\section*{The Boltzmann collision term from Bogoliubov's functional ansatz}

\subsection*{1. Premises and conventions}

A collision term gives the rate at which scattering changes the momentum distribution of carriers. We derive it from the equations of motion of a dilute mixture of particles, and then specialize the mixture to conduction electrons and ionized donors in n-type silicon.

Particle $i$ has position $\mathbf r_i$, momentum $\mathbf p_i$, mass $m_i$ and velocity $\mathbf v_i=\mathbf p_i/m_i$. The symbol $x_i$ stands for its position, momentum and species together. The integrals $\int dx_i$ and $\int d^3p_2$ include a sum over species, and a distribution function carries the species label of its argument. Units are SI, and $e>0$ is the elementary charge. The premises are the following.

\begin{enumerate}
\item The particles obey classical mechanics without external fields. They interact through central pair potentials $U_{ij}$, which may depend on the species, are continuous for $r>0$ and vanish for $r\ge r_0$. The force grows no faster than $r^{-2}$ as $r\to0$.
\item The system is spatially homogeneous. It consists of $N$ particles in a periodic box, with $N\to\infty$ at fixed density $n$. All distributions fall off rapidly at large momenta.
\item The system is dilute:
\begin{equation}
\eta=\frac{4\pi}{3}\,n r_0^3\ll1 .
\label{eq:eta}
\end{equation}
\item At times long compared with the duration of a collision, the many-particle distributions depend on time through the one-particle distribution alone. This dependence can be expanded in the density through the first correction.
\item Particles whose motion, traced into the past, takes them far apart are uncorrelated in that past.
\item Trapped orbits, on which a pair stays within the range $r_0$ forever, are empty at lowest order in the density. For an electron and a donor this means that the donor is ionized.
\end{enumerate}

The parameter $\eta$ is also a ratio of two times. A straight path through a sphere of radius $r_0$ has the mean length $4r_0/3$, the volume divided by the projected area. A particle moving at speed $g$ relative to its partners enters such spheres at the rate $n\pi r_0^2g$. We therefore define the collision time and the mean free time by
\begin{equation}
\tau_c=\frac{4r_0}{3g},\qquad
\tau_{\rm mfp}=\frac{1}{n\pi r_0^2g},\qquad
\frac{\tau_c}{\tau_{\rm mfp}}=\eta .
\label{eq:times}
\end{equation}
Premise 3 thus says that a collision is short compared with the flight between collisions.

\subsection*{2. The hierarchy of distribution functions}

The probability density $\rho(x_1,\dots,x_N;t)$ is normalized to one and symmetric under exchange of the labels. It obeys Liouville's equation, $(\partial_t+L_N)\rho=0$, where for any number $s$ of particles
\begin{equation}
L_s=\sum_{i=1}^{s}\mathbf v_i\cdot\nabla_i-\sum_{i<j\le s}\theta_{ij},\qquad
\theta_{ij}=\nabla_iU_{ij}\cdot\left(\frac{\partial}{\partial\mathbf p_i}-\frac{\partial}{\partial\mathbf p_j}\right).
\label{eq:L}
\end{equation}
The first sum describes free flight, and $\theta_{ij}$ describes the equal and opposite forces within a pair. Applied to a function of $x_1,\dots,x_s$, the operator $L_s$ gives its rate of change along the motion of $s$ isolated particles.

Define the reduced distributions
\begin{equation}
f_s(x_1,\dots,x_s;t)=\frac{N!}{(N-s)!}\int\rho\,dx_{s+1}\cdots dx_N .
\end{equation}
By premise 2, $f_1$ is independent of position. Its integral over momentum, summed over species, is $n$.

Now integrate Liouville's equation over particles $s+1,\dots,N$. Terms that involve none but the integrated particles are divergences in position or momentum, and they vanish by premise 2. Terms that involve none but the retained particles give $L_sf_s$. Each retained particle is also coupled to $N-s$ integrated ones, which contribute equally, and the factor $N-s$ converts the normalization of $f_s$ into that of $f_{s+1}$. The result is the Bogoliubov--Born--Green--Kirkwood--Yvon (BBGKY) hierarchy,
\begin{equation}
(\partial_t+L_s)f_s=\sum_{i=1}^{s}\int\theta_{i,s+1}\,f_{s+1}\,dx_{s+1}.
\label{eq:bbgky}
\end{equation}
Its first two members are
\begin{align}
\partial_tf_1&=\int\theta_{12}f_2\,dx_2\equiv J,
\label{eq:first}\\
(\partial_t+L_2)f_2&=\int(\theta_{13}+\theta_{23})f_3\,dx_3 .
\label{eq:second}
\end{align}
The quantity $J$ is the collision term. To close Eq.~\eqref{eq:first} we must express $f_2$ through $f_1$.

To find the relative size of the terms, choose a typical mass $m_0$ and momentum $p_0$. Measure lengths in $r_0$, times in $m_0r_0/p_0$, energies in $p_0^2/m_0$ and $f_s$ in $n^s/p_0^{3s}$. The right side of Eq.~\eqref{eq:bbgky} has one more factor of $n$ than the left side, and its spatial integral is confined to the range of the force. In these units it therefore carries the prefactor $nr_0^3$. At a fixed ratio of potential to kinetic energy, each additional power of $f_1$ in an expansion brings one power of $\eta$.

\subsection*{3. The functional ansatz}

By this scaling, $f_1$ changes at a rate of order $\eta/\tau_c=1/\tau_{\rm mfp}$, whereas $L_2$ acts on an interacting pair at a rate of order $1/\tau_c$. Premise 4 states that for $t\gg\tau_c$ the pair distribution follows the slowly changing $f_1$ and has no time dependence of its own:
\begin{equation}
f_s(x_1,\dots,x_s;t)=f_s\bigl[x_1,\dots,x_s\,\big|\,f_1(t)\bigr],\qquad s\ge2 .
\label{eq:ansatz}
\end{equation}
This is Bogoliubov's functional ansatz. The bracket means that $f_s$ may depend on the values of $f_1$ at all momenta, taken at the same time $t$. The chain rule and Eq.~\eqref{eq:first} then give
\begin{equation}
\partial_tf_2=\int\frac{\delta f_2}{\delta f_1(\mathbf p)}\,J(\mathbf p)\,d^3p ,
\label{eq:chain}
\end{equation}
again with a sum over species.

Expand $f_s=f_s^{(0)}+f_s^{(1)}+\cdots$, where $f_s^{(0)}$ is of degree $s$ in $f_1$ and $f_s^{(1)}$ is of degree $s+1$. Correspondingly $J=J^{(0)}+J^{(1)}+\cdots$, with $J^{(0)}$ quadratic and $J^{(1)}$ cubic in $f_1$. In Eq.~\eqref{eq:chain} the functional derivative is at least linear in $f_1$ and $J$ is at least quadratic, so $\partial_tf_2$ starts at the third degree. The right side of Eq.~\eqref{eq:second} also starts at the third degree. Collecting the terms of second degree leaves
\begin{equation}
L_2f_2^{(0)}=0 .
\label{eq:zero}
\end{equation}
At lowest order in the density, the pair distribution is constant along each orbit of an isolated pair.

\subsection*{4. The condition in the past}

Equation~\eqref{eq:zero} leaves the constant on each orbit undetermined, and premise 5 supplies it. Let $S_{-\tau}=\exp(-\tau L_2)$ be the operator that evaluates a function at the phase point which the isolated pair occupied a time $\tau$ earlier. On a scattering orbit, meaning one that is not trapped, premise 5 reads
\begin{equation}
\lim_{\tau\to\infty}S_{-\tau}\bigl[f_2-f_1(\mathbf p_1)f_1(\mathbf p_2)\bigr]=0 .
\label{eq:past}
\end{equation}
We impose this at each order in the density, for any fixed function $f_1$.

Traced backward, a pair on a scattering orbit eventually separates beyond $r_0$ for good, and its momenta stop changing. The pre-collision asymptotic momenta
\begin{equation}
\mathbf P_i(x_1,x_2)=\lim_{\tau\to\infty}S_{-\tau}\,\mathbf p_i,\qquad i=1,2,
\end{equation}
therefore exist. By Eq.~\eqref{eq:zero}, $f_2^{(0)}=S_{-\tau}f_2^{(0)}$ for every $\tau$. Letting $\tau\to\infty$ and using Eq.~\eqref{eq:past} gives
\begin{equation}
\boxed{f_2^{(0)}(x_1,x_2;t)=f_1(\mathbf P_1;t)\,f_1(\mathbf P_2;t).}
\label{eq:f2}
\end{equation}
On trapped orbits $f_2^{(0)}=0$ by premise 6. This value is also constant along each orbit, so Eq.~\eqref{eq:zero} holds throughout the phase space of the pair.

Although Eq.~\eqref{eq:f2} is a product, it describes correlated particles, because each $\mathbf P_i$ depends on both momenta and on the separation. For example, energy conservation gives
\begin{equation}
\frac{P_1^2}{2m_1}+\frac{P_2^2}{2m_2}=\frac{p_1^2}{2m_1}+\frac{p_2^2}{2m_2}+U_{12}.
\end{equation}
If $f_1$ is Maxwellian at temperature $T$, Eq.~\eqref{eq:f2} becomes $f_1(\mathbf p_1)f_1(\mathbf p_2)\exp(-U_{12}/k_BT)$ on scattering orbits, which contains the Boltzmann factor of the pair.

\subsection*{5. The collision integral}

Introduce the relative position $\mathbf r=\mathbf r_2-\mathbf r_1$ and the relative velocity $\mathbf g=\mathbf v_2-\mathbf v_1$. In a homogeneous state $f_2^{(0)}$ depends on the positions through $\mathbf r$, so the free-flight part of $L_2$ is $\mathbf g\cdot\nabla_{\mathbf r}$. Equation~\eqref{eq:zero} becomes
\begin{equation}
\theta_{12}f_2^{(0)}=\mathbf g\cdot\nabla_{\mathbf r}f_2^{(0)} .
\label{eq:swap}
\end{equation}
This identity replaces the force in Eq.~\eqref{eq:first} by a spatial derivative. Since $\theta_{12}$ vanishes for $r>r_0$,
\begin{equation}
J^{(0)}(\mathbf p_1)=\int d^3p_2\int_{r<r_0}d^3r\;\mathbf g\cdot\nabla_{\mathbf r}f_2^{(0)} .
\end{equation}

At fixed $\mathbf p_1$ and $\mathbf p_2$, choose the $z$ axis along $\mathbf g$ and write $\mathbf r=\mathbf b+z\,\mathbf g/g$, with $\mathbf b$ perpendicular to $\mathbf g$. Then $d^3r=d^2b\,dz$ and $\mathbf g\cdot\nabla_{\mathbf r}=g\,\partial_z$. The $z$ integral runs between the points $z_\pm=\pm\sqrt{r_0^2-b^2}$ on the sphere and gives
\begin{equation}
J^{(0)}(\mathbf p_1)=\int d^3p_2\int_{b<r_0}d^2b\;g\,\bigl[f_2^{(0)}(z_+)-f_2^{(0)}(z_-)\bigr].
\label{eq:surface}
\end{equation}
The problem is now reduced to two values of the pair distribution on the surface of the interaction sphere.

At $z_-$ we have $\mathbf r\cdot\mathbf g<0$, so the pair is about to enter the sphere. Its past motion is free flight, and $\mathbf P_i=\mathbf p_i$.

At $z_+$ we have $\mathbf r\cdot\mathbf g>0$, so the pair is leaving a collision. Here $\mathbf P_i=\mathbf p_i'$, the initial momenta of the collision that ends with $\mathbf p_1$ and $\mathbf p_2$. Conservation of momentum keeps the center-of-mass velocity $\mathbf V$ fixed, and conservation of energy keeps the relative speed fixed. With the reduced mass $m_r=m_1m_2/(m_1+m_2)$,
\begin{equation}
\mathbf p_1'=m_1\mathbf V-m_r\mathbf g',\qquad
\mathbf p_2'=m_2\mathbf V+m_r\mathbf g',\qquad g'=g .
\label{eq:primed}
\end{equation}
Conservation of angular momentum makes $b$ the impact parameter of this collision and puts $\mathbf g'$ in the plane of $\mathbf b$ and $\mathbf g$. The vector $\mathbf g'$ is $\mathbf g$ rotated in that plane through the deflection angle $\chi(b,g)$.

Inserting the two surface values into Eq.~\eqref{eq:surface} gives the Boltzmann equation,
\begin{equation}
\boxed{\partial_tf_1(\mathbf p_1)=\int d^3p_2\int_{b<r_0}d^2b\;g\,
\bigl[f_1(\mathbf p_1')f_1(\mathbf p_2')-f_1(\mathbf p_1)f_1(\mathbf p_2)\bigr].}
\label{eq:boltz}
\end{equation}
The first term counts collisions that deliver a particle to $\mathbf p_1$, and the second counts those that remove one. We have made no expansion in the strength of the potential, so large deflections are included.

The direction of time in Eq.~\eqref{eq:boltz} comes from premise 5. Suppose that Eq.~\eqref{eq:past} were imposed in the far future. The plain product would then stand at $z_+$, and the product at the post-collision momenta would stand at $z_-$. After integration over the direction of $\mathbf b$, these momenta cover the same set as those of Eq.~\eqref{eq:primed}. The collision term would therefore have the opposite sign.

\subsection*{6. The first density correction}

Collect the terms of third degree in Eq.~\eqref{eq:second}, using Eqs.~\eqref{eq:chain} and \eqref{eq:f2}. On scattering orbits they give $L_2f_2^{(1)}=R$, with
\begin{equation}
R=\int(\theta_{13}+\theta_{23})f_3^{(0)}\,dx_3
-J^{(0)}(\mathbf P_1)f_1(\mathbf P_2)-f_1(\mathbf P_1)J^{(0)}(\mathbf P_2).
\end{equation}
The argument of Section 4 applies to three particles as well. Where all three come in separately, $f_3^{(0)}$ is the product of three factors $f_1$ at the incoming momenta of the isolated three-body motion.

Along a backward orbit, $\partial_\tau S_{-\tau}f_2^{(1)}=-S_{-\tau}R$. Equation~\eqref{eq:past} requires $S_{-\tau}f_2^{(1)}\to0$, because $f_2^{(0)}$ already supplies the whole product. Integration over $\tau$ gives the correction on scattering orbits, and Eq.~\eqref{eq:first} gives the correction to the collision term:
\begin{equation}
f_2^{(1)}=\int_0^\infty S_{-\tau}R\,d\tau,\qquad
J^{(1)}=\int\theta_{12}f_2^{(1)}\,dx_2 .
\label{eq:cu}
\end{equation}
The existence of these integrals is part of premise 4. The three-body term $J^{(1)}$ is called the Choh--Uhlenbeck term. It has one more factor of $f_1$ than $J^{(0)}$, so by the scaling of Section 2 its relative order is
\begin{equation}
\eta=\frac{\tau_c}{\tau_{\rm mfp}}\sim nr_0^3 .
\end{equation}
Equation~\eqref{eq:boltz} is thus the leading term in $\eta$ for $t\gg\tau_c$, under premises 1 to 6.

\subsection*{7. Electrons among fixed donors}

Our model of n-type silicon has electrons with an assumed scalar effective mass $m$ and donors of density $N_D$. The electron--donor potential is the sole interaction in the model. The donors are placed independently at random, and we fix them by letting their mass $M$ tend to infinity in a Maxwellian distribution. Each electron then moves independently of the others, so the density that enters Eqs.~\eqref{eq:eta} and \eqref{eq:times} is $N_D$.

In this limit the donor velocities vanish as $M^{-1/2}$, and $g$ becomes the electron speed $v$. The width of the donor momentum distribution grows as $M^{1/2}$ while the momentum transfer stays finite. The donor distribution therefore takes the same value at $\mathbf p_2'$ and $\mathbf p_2$, and its integral gives $N_D$. Writing $f$ for the electron distribution, we obtain from Eq.~\eqref{eq:boltz}
\begin{equation}
\partial_tf(\mathbf p)=N_Dv\int_{b<r_0}d^2b\,\bigl[f(\mathbf p')-f(\mathbf p)\bigr],\qquad p'=p .
\label{eq:lorentz}
\end{equation}

The rate of scattering between two directions depends on the angle between them, so it is symmetric under exchange of $\mathbf p$ and $\mathbf p'$. Consider $\mathcal H=\int f\ln f\,d^3p$, and abbreviate $f(\mathbf p')$ by $f'$. Differentiating $\mathcal H$, using conservation of the electron number and averaging the integral with its exchanged form gives
\begin{equation}
\frac{d\mathcal H}{dt}=-\frac{N_D}{2}\int d^3p\;v\int d^2b\,(f'-f)(\ln f'-\ln f)\le0 .
\end{equation}
The inequality holds because the logarithm is an increasing function. The entropy density $-k_B\mathcal H$ therefore cannot decrease.

Next follow the mean velocity of electrons that share one energy $E=mv^2/2$. Averaged over the direction of $\mathbf b$, the transverse part of $\mathbf v'$ cancels and leaves $\mathbf v\cos\chi$. Multiplying Eq.~\eqref{eq:lorentz} by $\mathbf v$, integrating over directions and using the same symmetry gives
\begin{equation}
\frac{d\langle\mathbf v\rangle}{dt}=-\frac{\langle\mathbf v\rangle}{\tau_m},\qquad
\frac1{\tau_m}=N_Dv\,\sigma_m,\qquad
\sigma_m=2\pi\int_0^{r_0}(1-\cos\chi)\,b\,db .
\label{eq:taum}
\end{equation}
Here $\tau_m$ is the momentum relaxation time and $\sigma_m$ is the momentum-transfer cross section.

The velocity autocorrelation at energy $E$ is accordingly $v^2\exp(-t/\tau_m)$. The Green--Kubo formula gives the diffusion coefficient as one third of its time integral, averaged over the equilibrium distribution: $D=\langle v^2\tau_m\rangle/3$. We take the electrons to be Maxwellian, so that Einstein's relation $\mu=eD/k_BT$ gives the mobility in linear response. With $x=E/k_BT$ the Maxwell weight is $(2/\sqrt\pi)\,x^{1/2}e^{-x}dx$ and $v^2=2k_BTx/m$, so
\begin{equation}
\mu=\frac{4e}{3\sqrt\pi\,m}\int_0^\infty x^{3/2}\exp(-x)\,\tau_m(xk_BT)\,dx .
\label{eq:mu}
\end{equation}

\subsection*{8. The cross section of a screened donor}

To meet premise 1, we model screening by a spherical shell of charge $-e$ at an assumed radius $r_0$ around the donor. By Gauss's law, in a medium of relative permittivity $\varepsilon_r$ the electron has the potential energy
\begin{equation}
U(r)=-\kappa\left(\frac1r-\frac1{r_0}\right)\quad(r<r_0),\qquad
\kappa=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r},
\end{equation}
and $U=0$ outside. Define
\begin{equation}
y=\frac{b}{r_0},\qquad u=\frac{r_0}{r},\qquad \gamma=\frac{\kappa}{2Er_0}.
\end{equation}
Inside the shell the force is a Coulomb force and the angular momentum is $mvb$. With the polar angle $\varphi$ measured from the point of closest approach, Binet's orbit equation and its solution are
\begin{equation}
\frac{d^2u}{d\varphi^2}+u=\frac{\gamma}{y^2},\qquad
u=\frac{\gamma}{y^2}+B\cos\varphi .
\end{equation}
The orbit meets the shell, $u=1$, at $\varphi=\pm\varphi_0$. There the speed is $v$ and the radial velocity has the magnitude $v\sqrt{1-y^2}$, so $|du/d\varphi|=\sqrt{1-y^2}/y$. These two conditions give
\begin{equation}
B\cos\varphi_0=1-\frac{\gamma}{y^2},\qquad
B\sin\varphi_0=\frac{\sqrt{1-y^2}}{y},\qquad
B^2=\frac{\gamma^2+(1-2\gamma)y^2}{y^4}.
\end{equation}

Each straight leg outside the shell sweeps the polar angle $\pi/2-\psi$, where $\cos\psi=y$. The total swept angle is $\pi+\chi$, and hence $\chi=2(\varphi_0-\psi)$. The subtraction formula for the sine gives $\sin(\chi/2)=\gamma\sqrt{1-y^2}/(y^2B)$, so that
\begin{equation}
1-\cos\chi=\frac{2\gamma^2(1-y^2)}{\gamma^2+(1-2\gamma)y^2}.
\end{equation}
Insert this into Eq.~\eqref{eq:taum} and substitute $w=y^2$. Dividing the numerator by the denominator leaves a constant and a term that integrates to a logarithm. The result is $\sigma_m=\pi r_0^2\,Q(\gamma)$, with
\begin{align}
Q(\gamma)&=\int_0^1\frac{2\gamma^2(1-w)}{\gamma^2+(1-2\gamma)w}\,dw\nonumber\\
&=\frac{2\gamma^2}{(1-2\gamma)^2}\left[(1-\gamma)^2\ln\frac{(1-\gamma)^2}{\gamma^2}-(1-2\gamma)\right].
\label{eq:Q}
\end{align}
At $\gamma=1/2$ and $\gamma=1$ the closed form is read as a limit, and the integral gives $Q=1$ and $Q=2$ respectively.

\subsection*{9. Numerical illustration}

Take $T=300$~K and $N_D=10^{16}\ \mathrm{cm^{-3}}$. The static dielectric constant of silicon is $\varepsilon_r=11.7$ (compiled value for this temperature, Ioffe Institute). We assume an effective mass of $0.3$ free-electron masses and a screening radius $r_0=10$~nm. The results below rest on these two assumed parameters and are those of the model.

The interaction energy scale is $\kappa/r_0=12.3$~meV. An electron with the mean thermal energy $E=3k_BT/2=38.8$~meV has the speed $v=2.13 \times 10^{7}$~cm/s. Equation~\eqref{eq:times} gives
\begin{equation}
\tau_c=0.0625\ \mathrm{ps},\qquad
\tau_{\rm mfp}=1.49\ \mathrm{ps},\qquad
\eta=0.0419.
\end{equation}
Premise 3 is met, and this value of $\eta$ is the expansion parameter of the three-body correction in Eq.~\eqref{eq:cu}.

The premise restricts the choice of screening radius, because $\eta$ grows as $r_0^3$. The assumed radius equals the Debye length $(\varepsilon_0\varepsilon_rk_BT/e^2n_s)^{1/2}$ of screening carriers with density $n_s=1.67 \times 10^{17}\ \mathrm{cm^{-3}}$, which exceeds $N_D$. Choosing instead the Debye length for $n_s=N_D$, which is $40.9$~nm, would give $\eta=2.86$ and would violate premise 3.

For the assumed radius and the mean thermal energy, $\gamma=0.159$. Equations~\eqref{eq:Q} and \eqref{eq:taum} give
\begin{equation}
Q=0.181,\qquad
\sigma_m=57.0\ \mathrm{nm^2},\qquad
\tau_m=8.23\ \mathrm{ps}.
\end{equation}
Since $\tau_m/\tau_{\rm mfp}=1/Q$, such an electron meets on average $5.5$ donors in one momentum relaxation time. Finally, numerical integration of Eq.~\eqref{eq:mu} over all energies gives the donor-limited mobility of the model,
\begin{equation}
\mu=8.92 \times 10^{4}\ \mathrm{cm^2/(V\,s)} .
\end{equation}

The plot below shows the momentum relaxation time $\tau_m$, the mean free time $\tau_{\rm mfp}$ and the collision time $\tau_c$ against the electron energy, for $N_D=10^{16}\ \mathrm{cm^{-3}}$, $r_0=10$~nm and an effective mass of 0.3 free-electron masses. The curves of $\tau_c$ and $\tau_{\rm mfp}$ are parallel, because their ratio is $\eta=0.0419$ at every energy. The curve of $\tau_m$ crosses that of $\tau_{\rm mfp}$ at $E=\kappa/r_0=12.3$~meV, where $Q=1$, and rises far above it at higher energies, where most deflections are small and many collisions are needed to relax the momentum.

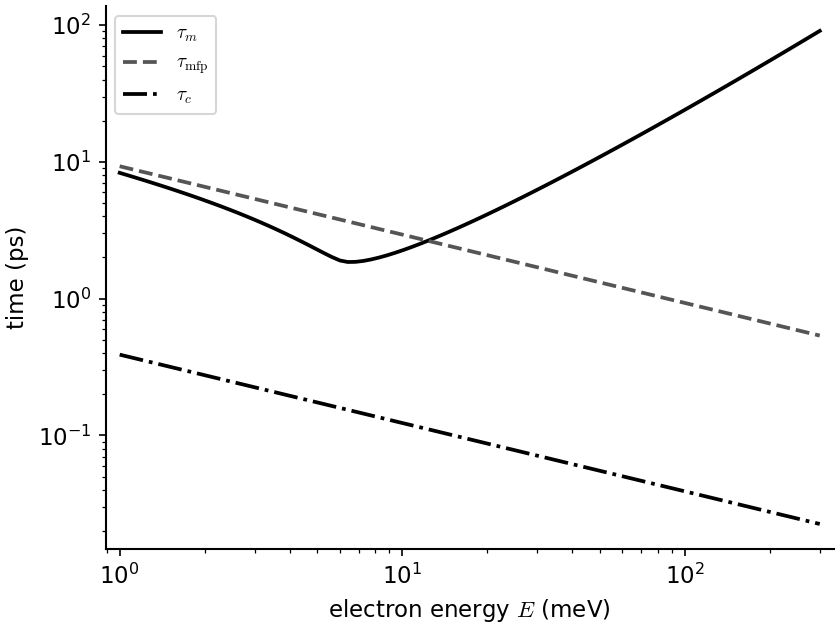

